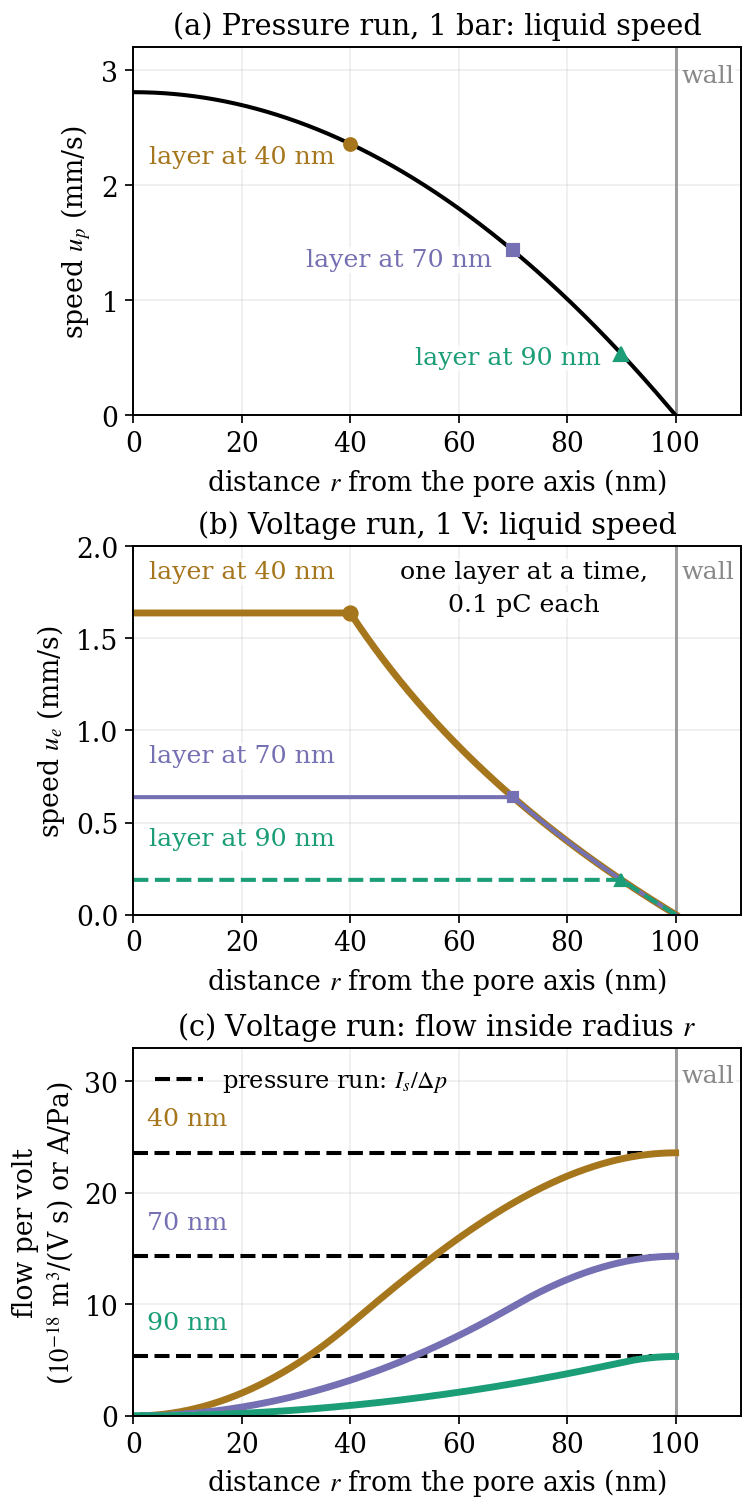

Three graphs are stacked. Each runs from the axis of a round, water-filled pore, at the left, to a grey line marking its wall at 100 nm. The pore is 100 µm long. In this slow-flow calculation, the liquid sticks to the wall and carries one thin, tube-shaped layer of positive charge, 0.1 pC in all. Ochre, purple and green mark layers placed 40, 70 and 90 nm from the axis. They are idealised: real charge near a pore wall is spread out.

Follow the ochre layer.

**Top: pressure pushes.** A black curve of liquid speed falls from 2.8 mm/s on the axis to zero at the wall, ever more steeply. The ochre dot rides at about 2.4 mm/s. Each metre of layer would hold $10^{-9}$ C, so the moving charge is a current of 2.4 pA. Divided by the pressure, 1 bar, that is $24\times10^{-18}$ A/Pa.

**Middle: voltage pulls.** One volt now drags the layer, and the layer drags the water. The ochre line is flat at about 1.6 mm/s out to 40 nm, then drops to zero at the wall. The water inside the layer feels no electric force and moves as a solid plug. The purple and green plateaus are lower and wider, and all three lines share the same final descent.

**Bottom: the water is counted.** Each coloured curve adds up the flow from the axis outwards, per volt. It climbs from zero, levels off and, at the wall, meets a black dashed line: the current per pascal from the pressure run. Ochre arrives at 24, the number just worked out.

**What it means.** Charge carried per unit pressure equals water moved per unit voltage, even though the two flow patterns differ. Shift the layer from 40 to 90 nm and its speed in the voltage run drops almost ninefold, but the total flow drops only about 4.4-fold, because the plug is wider. The layer's speed in the pressure run also drops 4.4-fold. That speed tells you how well a pull at that spot pumps the whole pore.